\section*{Water limit for converting an oxide into a disulfide}

An oxide film $\mathrm{MO}_z$ in a mixture of $\mathrm{H_2S}$ and $\mathrm{H_2}$ can exchange its oxygen for sulfur. The exchange releases water, and water drives it backwards. This guide derives the highest water pressure at which the conversion to $\mathrm{MS_2}$ can still proceed, and applies the result to a model $\mathrm{WO_3}$ film at 1000 K. At each prompt marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The film and the gas touching it share one temperature $T$ and one constant total pressure $P$. No work other than expansion work is done.
\item The gas is an ideal mixture. Each species $i$ has the molar chemical potential
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},
\label{eq:mu}
\end{equation}
where $p_i>0$ is its partial pressure at the film surface and $p^\circ$ is the standard pressure.
\item $\mathrm{MO}_z$ and $\mathrm{MS_2}$ are pure solids of fixed composition, with $z>0$. Their chemical potentials equal their standard values at $T$. Contributions from pressure, strain and interfaces are set to zero.
\item A conversion is called possible if a small advance of it lowers the Gibbs energy $G$ of film and gas together. This is the second-law criterion for a spontaneous change under premise 1.
\end{enumerate}

We abbreviate the three partial pressures as $p_w$ for $\mathrm{H_2O}$, $p_s$ for $\mathrm{H_2S}$ and $p_h$ for $\mathrm{H_2}$.

\subsection*{2. Balancing the reaction}

Write the conversion of one formula unit with unknown coefficients:
\begin{equation}
\mathrm{MO}_z+a\,\mathrm{H_2S}+b\,\mathrm{H_2}\rightarrow \mathrm{MS_2}+c\,\mathrm{H_2O}.
\end{equation}

\textbf{Predict.} Which element fixes $a$, which fixes $c$, and what is left for $b$?

Sulfur gives $a=2$ and oxygen gives $c=z$. Hydrogen requires $2a+2b=2c$, so $b=z-2$. Hence
\begin{equation}
\mathrm{MO}_z+2\,\mathrm{H_2S}+(z-2)\,\mathrm{H_2}\rightarrow \mathrm{MS_2}+z\,\mathrm{H_2O}.
\label{eq:reaction}
\end{equation}
For $z>2$ hydrogen is consumed: the metal goes from oxidation number $2z$ to $4$, counting the sulfur in $\mathrm{MS_2}$ as $\mathrm{S^{2-}}$, and hydrogen supplies the $2z-4$ electrons. For $z=2$ hydrogen drops out. For $z<2$ its coefficient is negative, which means that it is a product.

The gas side of the reaction consumes $2+(z-2)=z$ moles and produces $z$ moles. The total amount of gas therefore stays constant, a fact used twice below.

\subsection*{3. The Gibbs energy of a small advance}

Let the reaction advance by $d\xi$ moles of formula units. At constant $T$ and $P$,
\begin{equation}
dG=\sum_i\mu_i\,dn_i=\Delta_rG\,d\xi ,
\end{equation}
with each $dn_i$ equal to the signed coefficient in (\ref{eq:reaction}) times $d\xi$. Thus
\begin{equation}
\Delta_rG=\mu_{\mathrm{MS_2}}-\mu_{\mathrm{MO}_z}
+z\mu_{\mathrm{H_2O}}-2\mu_{\mathrm{H_2S}}-(z-2)\mu_{\mathrm{H_2}} .
\label{eq:drg}
\end{equation}

Now insert (\ref{eq:mu}) for the gases and the standard values for the solids. Collect the standard terms in
\begin{equation}
\Delta_rG^\circ=\mu^\circ_{\mathrm{MS_2}}-\mu^\circ_{\mathrm{MO}_z}
+z\mu^\circ_{\mathrm{H_2O}}-2\mu^\circ_{\mathrm{H_2S}}-(z-2)\mu^\circ_{\mathrm{H_2}} .
\end{equation}
The remaining terms are
\begin{equation}
\Delta_rG-\Delta_rG^\circ=RT\left[z\ln\frac{p_w}{p^\circ}
-2\ln\frac{p_s}{p^\circ}-(z-2)\ln\frac{p_h}{p^\circ}\right].
\label{eq:logs}
\end{equation}

\textbf{Predict.} Does the standard pressure survive when the logarithms are combined?

The coefficient of $\ln p^\circ$ in the bracket is $-z+2+(z-2)=0$, so it cancels. This is the constant amount of gas at work. With the reaction quotient
\begin{equation}
Q=\frac{p_w^{\,z}}{p_s^{\,2}\,p_h^{\,z-2}},
\label{eq:q}
\end{equation}
which is dimensionless, equation (\ref{eq:logs}) becomes
\begin{equation}
\Delta_rG=\Delta_rG^\circ+RT\ln Q .
\end{equation}
Define the equilibrium constant by
\begin{equation}
K=\exp\left(-\frac{\Delta_rG^\circ}{RT}\right),
\label{eq:k}
\end{equation}
so that $\Delta_rG^\circ=-RT\ln K$. Then
\begin{equation}
\Delta_rG=RT\ln\frac{Q}{K}.
\label{eq:drive}
\end{equation}

\subsection*{4. The water limit}

\textbf{Predict.} What must hold between $Q$ and $K$ for the film to gain sulfur?

A forward advance has $d\xi>0$, so $dG<0$ requires $\Delta_rG<0$. Since $RT>0$ and the logarithm increases with its argument, (\ref{eq:drive}) gives
\begin{equation}
\boxed{\;\frac{p_w^{\,z}}{p_s^{\,2}\,p_h^{\,z-2}}<K\;}
\label{eq:condition}
\end{equation}
At $Q=K$ the two solids coexist in equilibrium with the gas. At $Q>K$ the reverse reaction, conversion of the disulfide back to the oxide, lowers $G$.

To solve for the water pressure, multiply (\ref{eq:condition}) by the positive quantity $p_s^2p_h^{z-2}$ and take the $z$-th root. The root preserves the inequality because $z>0$:
\begin{equation}
p_w<p_w^{*}=\left(K\,p_s^{\,2}\,p_h^{\,z-2}\right)^{1/z}.
\label{eq:limit}
\end{equation}

\textbf{Predict.} For a dioxide, which pressure disappears from the limit?

With $z=2$ the hydrogen factor is $p_h^0=1$, and
\begin{equation}
\frac{p_w}{p_s}<K^{1/2}\qquad(z=2).
\end{equation}
For a trioxide hydrogen remains:
\begin{equation}
\frac{p_w}{p_s}<K^{1/3}\left(\frac{p_h}{p_s}\right)^{1/3}\qquad(z=3).
\label{eq:three}
\end{equation}
A bound on $p_w/p_s$ for a trioxide therefore needs the ratio $p_h/p_s$ as well as $K$.

\subsection*{5. Reading the limit as a boundary between potentials}

The same result can be written with a sulfur potential and an oxygen potential, defined by exchange with hydrogen:
\begin{equation}
\mu_{\mathrm S}=\mu_{\mathrm{H_2S}}-\mu_{\mathrm{H_2}},\qquad
\mu_{\mathrm O}=\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}} .
\end{equation}
In $z\mu_{\mathrm O}-2\mu_{\mathrm S}$ the hydrogen terms add up to $-(z-2)\mu_{\mathrm{H_2}}$, as in (\ref{eq:drg}). Therefore
\begin{equation}
\Delta_rG=\mu_{\mathrm{MS_2}}-\mu_{\mathrm{MO}_z}+z\mu_{\mathrm O}-2\mu_{\mathrm S}.
\end{equation}
The film gives up $z$ oxygen atoms and takes in two sulfur atoms. By (\ref{eq:mu}), at fixed $T$ the two potentials are set by the ratios $r_{\mathrm O}=p_w/p_h$ and $r_{\mathrm S}=p_s/p_h$. Dividing each pressure in (\ref{eq:condition}) by $p_h$ leaves $Q$ unchanged, so the condition reads
\begin{equation}
\ln r_{\mathrm O}<\frac{1}{z}\ln K+\frac{2}{z}\ln r_{\mathrm S}.
\end{equation}

\textbf{Predict.} On a plot of $\ln r_{\mathrm O}$ against $\ln r_{\mathrm S}$, what is the slope of the boundary for $\mathrm{WO_3}$, and on which side does the sulfide lie?

The slope is $2/3$. Of the two solids, the sulfide is favoured below the line, where the oxygen potential is lower.

\subsection*{6. Which gas adjustment helps more?}

Take the logarithm of (\ref{eq:limit}) and differentiate at fixed $T$:
\begin{equation}
\frac{\partial\ln p_w^*}{\partial\ln p_s}=\frac{2}{z},\qquad
\frac{\partial\ln p_w^*}{\partial\ln p_h}=\frac{z-2}{z}.
\label{eq:slopes}
\end{equation}

\textbf{Predict.} For $z=3$, is it better to double $p_s$ or to double $p_h$?

Doubling $p_s$ multiplies the limit by $2^{2/3}$; doubling $p_h$ multiplies it by $2^{1/3}$. The sulfide source has the stronger effect for equal relative changes. The two slopes add up to 1, so scaling $p_s$ and $p_h$ by a common factor scales $p_w^*$ by that factor. Compressing or diluting the whole gas at fixed proportions of the three species thus leaves $Q/K$ unchanged.

\subsection*{7. Water made by the film itself}

Suppose that a closed portion of gas, initially containing $n_w$, $n_s$ and $n_h$ moles of the three species, reacts with plenty of oxide at constant $T$ and $P$. No other gas reaction occurs. After an advance $\xi$, the amounts are $n_w+z\xi$, $n_s-2\xi$ and $n_h-(z-2)\xi$. Each partial pressure is the amount times the same constant factor, because the total amount of gas is constant. This factor cancels in $Q$.

\textbf{Predict.} As the film reacts, can $Q$ ever fall?

Differentiating $\ln Q$ gives
\begin{equation}
\frac{d\ln Q}{d\xi}=\frac{z^2}{n_w+z\xi}+\frac{4}{n_s-2\xi}+\frac{(z-2)^2}{n_h-(z-2)\xi}>0 .
\label{eq:batch}
\end{equation}
Every denominator is a positive amount of gas, so $Q$ rises throughout. A portion of gas that starts below the limit approaches it from below, and the net conversion stops at $Q=K$. Replacing the spent gas by gas with a lower $Q$ restores the driving force.

\subsection*{8. Can an intermediate solid evade the limit?}

\textbf{Predict.} If $Q>K$, could a route through another oxide still reach the disulfide in the same gas?

Consider the two-step route
\begin{align}
\mathrm{WO_3}+\mathrm{H_2}&\rightarrow\mathrm{WO_2}+\mathrm{H_2O},\\
\mathrm{WO_2}+2\,\mathrm{H_2S}&\rightarrow\mathrm{WS_2}+2\,\mathrm{H_2O}.
\end{align}
The sum is (\ref{eq:reaction}) with $z=3$. The chemical potential of the intermediate cancels, so the two reaction Gibbs energies add up to $\Delta_rG$ of the direct reaction. If $Q>K$, this sum is positive and at least one step must have a positive $\Delta_rG$. That step is not possible in the given gas. The route therefore obeys the same limit.

Conversely, $Q<K$ establishes that $\mathrm{WS_2}$ is favoured over $\mathrm{WO_3}$. Whether a third solid is favoured over both requires a separate comparison of the same form.

\subsection*{9. Numerical illustration: a model $\mathrm{WO_3}$ film at 1000 K}

Take the standard driving force $-\Delta_rG^\circ$ of the model film as an assumed 100 kJ/mol, per mole of $\mathrm{WO_3}$. The gas at the surface is prescribed to contain $p_s=$ 1 Pa of $\mathrm{H_2S}$, $p_h=$ 1000 Pa of $\mathrm{H_2}$ and $p_w=$ 200 Pa of $\mathrm{H_2O}$.

\textbf{Predict.} Which root of $K$ is needed?

For $z=3$ it is the cube root. Equation (\ref{eq:k}) gives $\ln K=$ 12.0 and $K^{1/3}=$ 55.1. The limit follows from
\begin{equation}
p_w^*=K^{1/3}\left(p_s^2p_h\right)^{1/3},
\end{equation}
which yields $p_w^*=$ 551 Pa. The prescribed water pressure lies below this value, so sulfidation is possible in the model. The remaining driving force is
\begin{equation}
-\Delta_rG=RT\ln\frac{K}{Q}=3RT\ln\frac{p_w^*}{p_w},
\end{equation}
or 25.3 kJ/mol.

The assumed parameter can also be separated from the gas data. Condition (\ref{eq:condition}) is equivalent to $-\Delta_rG^\circ>RT\ln Q$. The prescribed pressures and temperature alone give $RT\ln Q=$ 74.7 kJ/mol. A trioxide film can be sulfidized in this gas if its standard driving force exceeds that threshold, and the assumed value does. The water limit of 551 Pa belongs to the model film, since it rests on the assumed standard driving force.

Solving the condition for the water pressure, equation (\ref{eq:limit}), gives the limit $p_w^*$ plotted here against $p_s$ for the model $\mathrm{WO_3}$ film, with $T=$ 1000 K and $-\Delta_rG^\circ=$ 100 kJ/mol held fixed. For each hydrogen pressure, $\mathrm{WS_2}$ is favoured over $\mathrm{WO_3}$ below the line, and the prescribed gas lies below its line, the one for $p_h=$ 1000 Pa. The limit rises with $p_s$, and raising $p_h$ to 1 × 10⁴ Pa shifts the whole line upwards.

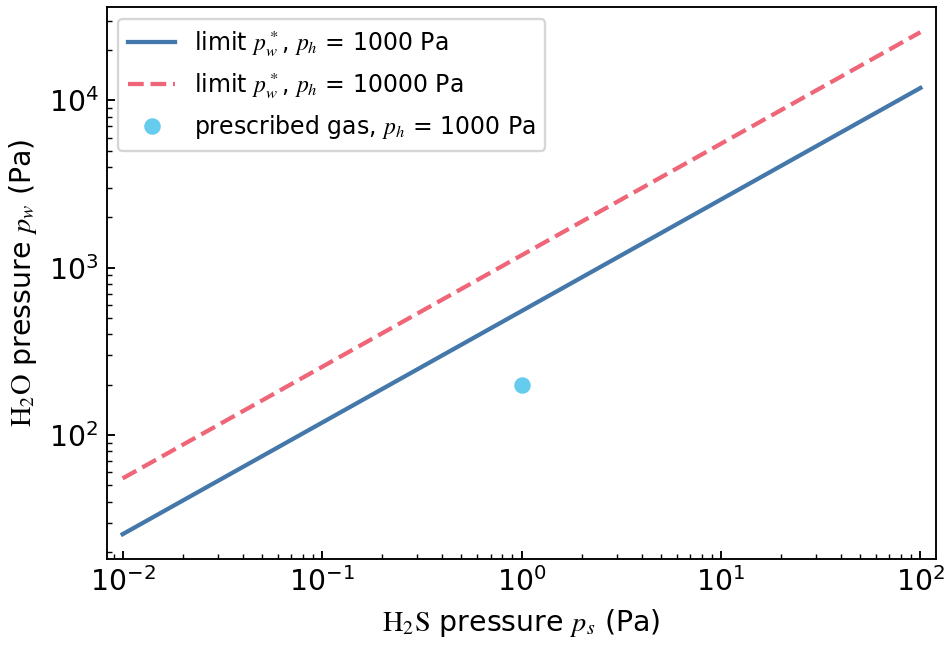

